\section*{Response of the roughness-limited mobility at an AlN/GaN interface}

\paragraph{The question.}
A sheet of electrons of density $n=$ 3 × 10¹³ cm$^{-2}$ lies on the GaN side of an AlN/GaN interface. The interface is rough, with root-mean-square height $D=$ 0.5 nm and correlation length $L=$ 2 nm, and $\mu$ denotes the low-field mobility that this roughness allows in the absence of other scattering. In which direction, and by what factor, does $\mu$ move when one of the following changes is made and everything else is held fixed?
\begin{enumerate}
\item The height is halved.
\item The correlation length is doubled, or halved.
\item The density is halved.
\item The effective mass, or the permittivity, is raised by one half.
\item The screening is switched off.
\item A fixed negative charge is placed behind the channel.
\item The polarisation charge is made to follow the rough interface.
\end{enumerate}

\paragraph{What is taken for granted.}
Units are SI and $e>0$. AlN fills $z<0$ and GaN fills $z>0$. The electrons occupy one parabolic, isotropic subband with one valley and two spin states. They are treated at zero temperature, so the Fermi wave number is $k_F=\sqrt{2\pi n}$. Their mass is an assumed parameter, $m=0.2\,m_e$. The permittivity $\varepsilon=\varepsilon_r\varepsilon_0$ is taken as uniform and isotropic, with $\varepsilon_r=10.4$, the compiled static value for GaN along the $c$ axis at room temperature (Ioffe Institute).

The barrier is a step of height $V_0$, and the limit $V_0\to\infty$ is taken. Roughness moves this step to $z=\Delta(\mathbf r)$, where $\mathbf r$ is the position in the plane. The fixed charges, including the positive polarisation sheet at $z=0$, stay on their flat planes. The GaN holds no fixed charge at $z>0$, and the electric field vanishes deep in the GaN. The scattering amplitude is taken to first order in $\Delta$, and the screening is that of a sheet of zero thickness. Changes 5 to 7 each alter one of these premises. All rates and mobilities below belong to this model.

\paragraph{Why a band offset turns into an electric field.}
At a flat interface the potential energy is $V_0\Theta(-z)+U(z)$, where $\Theta$ is the unit step and $U$ is the electrostatic energy of an electron, with $dU/dz=eE_z$. Moving the step by $\Delta$ adds $V_0\Delta\,\delta(z)$ to first order. For a normalised envelope $\psi(z)$ the subband edge therefore shifts by $V_0|\psi(0)|^2\Delta$. By Ehrenfest's theorem the mean force in a bound state is zero, so the push of the barrier, $V_0|\psi(0)|^2$, equals the mean of $dU/dz$. The local shift is
\begin{equation}\label{eq:shift}
\delta E(\mathbf r)=eF\,\Delta(\mathbf r),\qquad F=\int E_z(z)\,|\psi(z)|^2\,dz .
\end{equation}
The height of the step has dropped out, and the limit $V_0\to\infty$, which confines the electrons to $z>0$, can now be taken.

\paragraph{Why the mean field is half the interface field.}
Let $P(z)=\int_0^z|\psi|^2dz'$ be the fraction of the electrons between the interface and the depth $z$. Gauss's law, with no fixed charge at $z>0$ and zero field deep in the GaN, gives $E_z=(en/\varepsilon)(1-P)$. Since $|\psi|^2dz=dP$,
\begin{equation}\label{eq:field}
F=\frac{en}{\varepsilon}\int_0^1(1-P)\,dP=\frac{en}{2\varepsilon},
\end{equation}
whatever the shape of the envelope. Here $F=$ 0.261 V/nm, and the root-mean-square shift of the subband edge is $eFD=$ 130 meV.

\paragraph{What the two lengths mean.}
The displacement has zero mean. Its correlation function, with a bar for the average over interfaces, and the two-dimensional Fourier transform $S(q)$ of that function are
\begin{equation}\label{eq:spectrum}
\overline{\Delta(\mathbf r)\Delta(0)}=D^2e^{-r^2/L^2},\qquad S(q)=\pi D^2L^2e^{-q^2L^2/4}.
\end{equation}
The length $L$ thus has two roles. It sets the height of the spectrum at small $q$, and it cuts the spectrum off where $qL/2$ exceeds unity.

\paragraph{Why one screening constant covers all angles.}
Elastic scattering through an angle $\theta$ on the Fermi circle transfers the wave number $q=2k_F\sin(\theta/2)$, which cannot exceed $2k_F$. In this range the zero-temperature Lindhard polarisability of a two-dimensional parabolic band is constant and equals the density of states $m/(\pi\hbar^2)$. With the Coulomb interaction $e^2/(2\varepsilon q)$ of a sheet, the random-phase approximation divides the shift in Eq.~\eqref{eq:shift} by
\begin{equation}\label{eq:screen}
\kappa(q)=1+\frac{q_{TF}}{q},\qquad q_{TF}=\frac{me^2}{2\pi\varepsilon\hbar^2}.
\end{equation}

\paragraph{Where the numerical factors go.}
For elastic scattering in an isotropic band, the Boltzmann equation gives the momentum relaxation rate as the golden-rule rate weighted by $1-\cos\theta$. Spin is conserved, so the final states carry no factor 2:
\begin{equation}\label{eq:golden}
\begin{aligned}
\frac1\tau&=\frac{2\pi}{\hbar}\int\frac{d^2k'}{(2\pi)^2}\,\frac{(eF)^2S(q)}{\kappa(q)^2}\,(1-\cos\theta)\,\delta(E_{k'}-E_{k_F})\\
&=\frac{m(eF)^2}{2\pi\hbar^3}\int_0^{2\pi}\frac{S(q)}{\kappa(q)^2}\,(1-\cos\theta)\,d\theta .
\end{aligned}
\end{equation}
Put $u=\sin(\theta/2)=q/(2k_F)$. The two halves of the circle give a factor 2, the weight is $1-\cos\theta=2u^2$, and $d\theta/du=2/\sqrt{1-u^2}$. The resulting factor 8 cancels against the $1/4$ from $F^2$ and the $1/2$ left when the $\pi$ of $S$ is divided by $2\pi$. With $a=k_FL$ and $s=q_{TF}/(2k_F)$,
\begin{equation}\label{eq:rate}
\frac1\tau=\frac{mD^2L^2e^4n^2}{\varepsilon^2\hbar^3}\,J(a,s),
\end{equation}
where
\begin{equation}\label{eq:J}
J(a,s)=\int_0^1w(u)\,du,\qquad w(u)=\frac{u^4e^{-a^2u^2}}{(u+s)^2\sqrt{1-u^2}} .
\end{equation}
Two of the four powers of $u$ come from the transport weight and two from $1/\kappa^2=u^2/(u+s)^2$. The mobility is
\begin{equation}\label{eq:mu}
\mu=\frac{e\tau}{m}=\frac{\varepsilon^2\hbar^3}{m^{2}e^{3}n^{2}D^{2}L^{2}J(a,s)} .
\end{equation}

\paragraph{The starting point.}
The data give $k_F=$ 1.37 nm$^{-1}$ and $q_{TF}=$ 0.727 nm$^{-1}$, hence $a=2.75$ and $s=0.265$. Numerical integration yields $J=$ 0.00894, a rate $1/\tau=$ 9.71 × 10¹² s$^{-1}$ and a mobility $\mu=$ 905 cm$^2$/(V\,s). A prime will mark a value after a change.

\paragraph{Why the prefactor does not give the response.}
Four of the five parameters in Eq.~\eqref{eq:mu} also sit inside the integral, because $a\propto Ln^{1/2}$ and $s\propto m/(\varepsilon n^{1/2})$. Define the average $\langle f\rangle=J^{-1}\int_0^1fw\,du$. Differentiation under the integral sign gives $-\frac{1}{2}\partial\ln J/\partial\ln a=A$ and $-\frac{1}{2}\partial\ln J/\partial\ln s=B$, with
\begin{equation}\label{eq:AB}
A=a^2\langle u^2\rangle,\qquad B=\Big\langle\frac{s}{u+s}\Big\rangle .
\end{equation}
The number $A$ is the mean of $(qL/2)^2$ and lies between 0 and $a^2$. The number $B$ is the mean of $1-1/\kappa$, the fraction of the potential that screening removes, and lies between 0 and 1. The response exponents $\gamma_x=\partial\ln\mu/\partial\ln x$ follow from the chain rule:
\begin{equation}\label{eq:gamma}
\begin{gathered}
\gamma_D=-2,\qquad\gamma_L=2(A-1),\qquad\gamma_n=-2+A-B,\\
\gamma_m=-2+2B,\qquad\gamma_\varepsilon=2-2B .
\end{gathered}
\end{equation}

\paragraph{How to predict without integrating.}
As an estimate, replace each average by its value at one typical transfer $u_*$. Choose for it the maximum of the weight per unit $\ln u$ with the square root left out, that is, the maximum of $u^5e^{-a^2u^2}/(u+s)^2$. Setting the logarithmic derivative to zero gives
\begin{equation}\label{eq:peak}
a^2u_*^2=\frac32+\frac{s}{u_*+s},\qquad\text{or}\qquad A_*=\frac32+B_* .
\end{equation}
The left side of the first equation rises with $u_*$ from zero and the right side falls, so there is one positive root. It is $u_*=0.495$, a deflection of 59 degrees, with $A_*=1.85$ and $B_*=0.348$. The prediction for multiplying a parameter $x$ by $\lambda$ is then $\mu'/\mu=\lambda^{\gamma_x}$, with $A_*$ and $B_*$ inserted in Eq.~\eqref{eq:gamma}.

\paragraph{Change 1: a lower roughness.}
The height scales the scattering amplitude by the same factor at every angle and leaves $a$ and $s$ untouched. Halving $D$ therefore multiplies the mobility by 4, with no estimate involved. For the same reason, the ratios $\mu'/\mu$ found for the other changes are independent of $D$.

\paragraph{Change 2: a longer or shorter correlation length.}
For $a\ll1$ the Gaussian in $w$ is close to 1 at all angles, and the factor $L^2$ makes longer ripples scatter more strongly. The present interface has $a>1$, so the cutoff restricts the deflections to angles of order $1/a$. The narrowing range of angles contributes one factor $1/a$ to the rate, and the weight $1-\cos\theta$ contributes two more. Without screening this counting gives a rate proportional to $L^2L^{-3}=L^{-1}$.

Smaller transfers are also screened more strongly, which adds $2B_*$ to the exponent of the mobility. The prediction is $\gamma_L\approx1+2B_*=1.70$. Doubling $L$ should raise $\mu$ by a factor 3.24, and halving $L$ should multiply it by 0.308.

\paragraph{Change 3: fewer electrons.}
The squared field contributes $n^2$ to the rate, which by itself would make the mobility four times larger at half the density. But a smaller Fermi circle turns the same transfer, at the cutoff of the spectrum, into a larger deflection. The factor $a^{-3}$ counted above is proportional to $n^{-3/2}$, while the screening at a fixed $q$ does not depend on $n$. To make this a limit, put $t=au$ and $p=as=q_{TF}L/2$, which contains no density. At fixed $p$,
\begin{equation}\label{eq:limit}
\lim_{a\to\infty}a^3J(a,p/a)=\int_0^\infty\frac{t^4e^{-t^2}}{(t+p)^2}\,dt ,
\end{equation}
so that $\mu\propto n^{-2}n^{3/2}=n^{-1/2}$ for large $a$. Equation~\eqref{eq:peak} gives the same exponent, $\gamma_n\approx-1/2$. Halving the density should raise the mobility by a factor 1.41.

\paragraph{Change 4: a heavier mass or a larger permittivity.}
A heavier mass lowers the mobility twice, through the density of final states and through $e\tau/m$. The larger density of states also strengthens the screening, which returns $2B$ in the exponent. A larger permittivity weakens the field $F$, which enters squared, and weakens the screening, which costs $2B$. The two responses are opposite because Eq.~\eqref{eq:mu} can be written as
\begin{equation}\label{eq:compact}
\mu=\frac{e}{4\hbar k_F^{4}D^{2}a^{2}s^{2}J(a,s)},
\end{equation}
in which $m$ and $\varepsilon$ appear through $s\propto m/\varepsilon$ alone. Raising both by the same factor leaves $\mu$ unchanged.

The integrand of $s^2J$ contains $[s/(u+s)]^2$, which increases with $s$ towards 1. The mobility therefore falls with $m/\varepsilon$ for a change of any size, and it stays above the value obtained by setting this factor to 1, namely 103 cm$^2$/(V\,s). The estimate $\gamma_\varepsilon=-\gamma_m\approx1.30$ predicts a factor 0.590 for a mass raised by one half, and a factor 1.70 for a permittivity raised by one half.

\paragraph{Change 5: no screening.}
Setting $s=0$ increases $w$ at every $u$, so the mobility must fall. At the typical transfer, screening had reduced the amplitude by the factor $1-B_*$, and the prediction is $\mu'/\mu\approx(1-B_*)^2=0.425$. For the calculation, return to the angle $\theta$ and put $y=a^2/2$:
\begin{equation}\label{eq:bare}
J(a,0)=\frac14\int_0^\pi(1-\cos\theta)\,e^{-y(1-\cos\theta)}d\theta=\frac\pi4\,e^{-y}\big[I_0(y)-I_1(y)\big],
\end{equation}
where $I_0$ and $I_1$ are modified Bessel functions. If $q_{TF}$ is instead multiplied by any form factor between 0 and 1, to represent a finite thickness of the sheet, the integrand lies between the screened and the unscreened one. The mobility then lies between the starting value and the value without screening.

\paragraph{Change 6: a charge behind the channel.}
Place a flat sheet of charge $-eN_d$ per unit area in the GaN beyond the electrons, with an assumed $N_d=$ 6 × 10¹² cm$^{-2}$. Let it be balanced by positive charge on the barrier side, so that $n$ stays fixed. Every electron feels the whole added field $eN_d/\varepsilon$, whereas the field of the electrons themselves was halved by the average in Eq.~\eqref{eq:field}. Since $a$ and $s$ are unchanged,
\begin{equation}\label{eq:back}
F'=\frac{e\,(n+2N_d)}{2\varepsilon},\qquad\frac{\mu'}{\mu}=\Big(\frac{n}{n+2N_d}\Big)^2 .
\end{equation}
The electrons are pressed harder against the interface, and the mobility is multiplied by 0.510. No estimate is involved.

\paragraph{Change 7: a polarisation sheet that follows the interface.}
Let the positive sheet, of charge $\sigma$ per unit area, move with the step to $z=\Delta(\mathbf r)$. To first order this adds the charge density $-\sigma\Delta(\mathbf r)\,d\delta(z)/dz$, a layer of dipoles. A charge wave of unit amplitude and wave number $q$ on the plane $z=z_0$ has the potential $e^{-q|z-z_0|}/(2\varepsilon q)$. Differentiating with respect to $z_0$ shows that the Fourier component $\Delta_q$ produces the potential $\sigma\Delta_qe^{-qz}/(2\varepsilon)$ at $z>0$.

Take the envelope $|\psi|^2=\tfrac12b^3z^2e^{-bz}$, with an assumed $b=$ 2 nm$^{-1}$. The mean of $e^{-qz}$ is then $(1+q/b)^{-3}$. Multiplying the potential by $-e$ and adding Eq.~\eqref{eq:shift} gives
\begin{equation}\label{eq:dipole}
\delta E_q=eF\Delta_q\Big[1-\frac{\sigma}{en}\Big(1+\frac qb\Big)^{-3}\Big].
\end{equation}
The two terms have opposite signs: where the barrier advances and raises the energy of the electrons, the positive charge comes closer and lowers it. Assume $\sigma=en$, so that the polarisation sheet and the electrons together are neutral, and keep the screening of Eq.~\eqref{eq:screen}. The bracket then lies between 0 and 1 for all $q>0$, and the mobility must rise. The inverse square of the bracket at $q=2k_Fu_*$ predicts a factor 1.61. For the calculation, the squared bracket is inserted under the integral in Eq.~\eqref{eq:J}.

\paragraph{The calculation for small changes.}
Evaluating the averages in Eq.~\eqref{eq:AB} gives $A=2.12$ and $B=0.368$, and hence
\begin{equation}\label{eq:values}
\gamma_L=2.23,\qquad\gamma_n=-0.253,\qquad\gamma_\varepsilon=-\gamma_m=1.26.
\end{equation}
Each exponent is the percentage change of $\mu$ per percent of a small change in the parameter. The signs are the predicted ones. Because $A$ exceeds $A_*$, the response to $L$ is stronger than estimated. Because $A-B$ lies between $3/2$ and 2, the response to $n$ is weaker than the limiting law $n^{-1/2}$. The prefactor of Eq.~\eqref{eq:mu}, read without the integral, would give the wrong sign for $L$ and would overstate the density exponent by a factor 7.9.

\paragraph{The calculation for the finite changes.}
The last two columns of the table follow from the full integral, evaluated anew after each change.
\begin{center}
\begin{tabular}{lccccc}
\hline
Change & $a'/a$ & $s'/s$ & $\mu'/\mu$ predicted & $\mu'/\mu$ calculated & $\mu'$ in cm$^2$/(V\,s)\\
\hline
$D\to D/2$ & 1 & 1 & 4 & 4 & 3620\\
$L\to2L$ & 2 & 1 & 3.24 & 4.33 & 3920\\
$L\to L/2$ & $1/2$ & 1 & 0.308 & 0.312 & 283\\
$n\to n/2$ & $1/\sqrt2$ & $\sqrt2$ & 1.41 & 1.19 & 1080\\
$m\to3m/2$ & 1 & $3/2$ & 0.590 & 0.621 & 562\\
$\varepsilon\to3\varepsilon/2$ & 1 & $2/3$ & 1.70 & 1.72 & 1560\\
no screening & 1 & 0 & 0.425 & 0.365 & 330\\
charge behind & 1 & 1 & 0.510 & 0.510 & 462\\
sheet follows & 1 & 1 & 1.61 & 1.69 & 1530\\
\hline
\end{tabular}
\end{center}
In every row the prediction has the right direction and lies within a factor $3/2$ of the calculated ratio. Doubling the correlation length gains more than halving the height, and either gains more than halving the density.

\paragraph{Where the response to the correlation length reverses.}
Since $A<a^2$, the exponent $\gamma_L$ tends to $-2$ as $L\to0$, while at the starting point it is positive. The mobility therefore passes through a minimum at a shorter length, where $A=1$. Solving this condition at fixed $s$ gives $a=1.20$, or $L=$ 0.875 nm, with $\mu=$ 274 cm$^2$/(V\,s). Halving $L$ stops short of this minimum. Shortening $L$ past it raises the mobility again, which a single power law $\lambda^{\gamma_L}$ cannot describe.

A broad valley marks this reversal in the plot of $\mu$ against $L$, drawn for $n=$ 3 × 10¹³ cm$^{-2}$ and $D=$ 0.5 nm with $m$ and $\varepsilon$ unchanged. The estimate $\mu\propto L^{1+2B_*}$, drawn through the starting point at $L=$ 2 nm, stays near the full integral down to about half that length, but it misses the upturn at short lengths and rises too slowly at long ones. The curve without screening has a similar valley and lies below the screened one at every $L$.

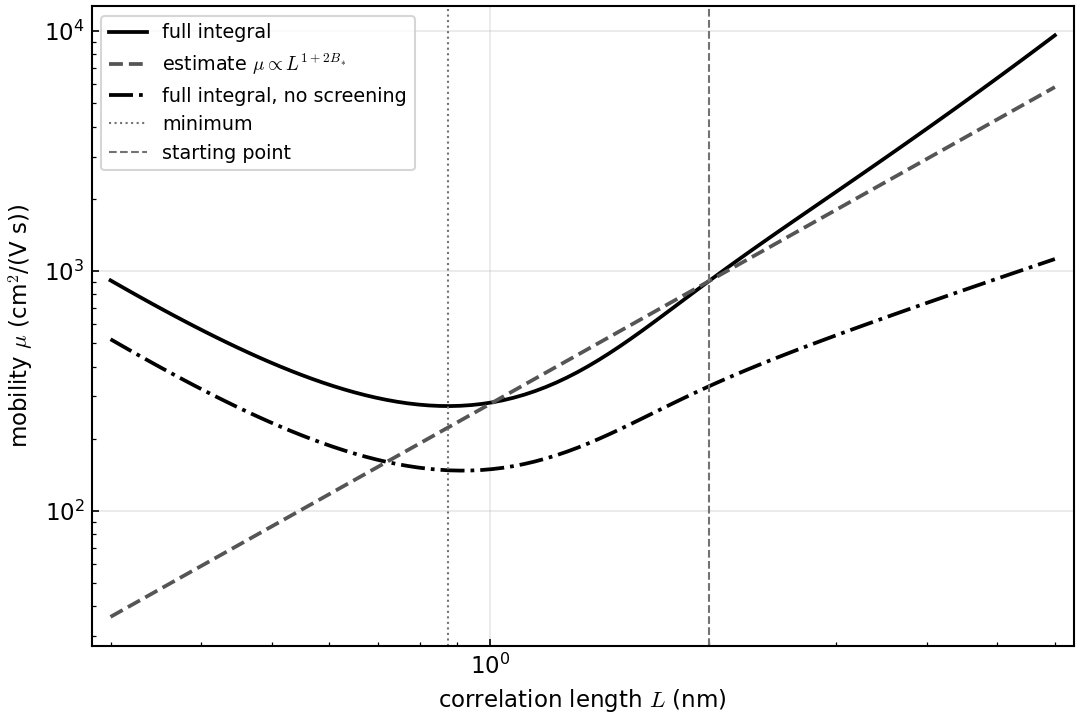

\paragraph{Where the response to the density reverses.}
With the charge of change 6 in place and held fixed, the field grows less than in proportion to $n$. Equation~\eqref{eq:back} replaces the density exponent by
\begin{equation}\label{eq:reverse}
\gamma_n'=-\frac{2n}{n+2N_d}+A-B,
\end{equation}
which is positive for $N_d>n(2-A+B)/[2(A-B)]$. The estimate $A_*-B_*=3/2$ puts this threshold at $n/6$. The calculated averages put it lower, at 2.17 × 10¹² cm$^{-2}$. The assumed $N_d$ exceeds both values and gives $\gamma_n'=0.319$, so that adding electrons now raises the mobility.

\paragraph{When two responses compete.}
Doubling $D$ and $L$ together keeps the ratio $D/L$ fixed and divides the entry for $L\to2L$ by 4. The estimate then gives $\mu'/\mu\approx0.810$, a loss, whereas the full integral gives 1.08, a gain. For a small change of this kind the exponent is $\gamma_D+\gamma_L=2(A-2)$. The values $A_*$ and $A$ lie on opposite sides of 2, so the sign of this combined response has to be taken from the calculated average, which gives $\gamma_D+\gamma_L=0.23$.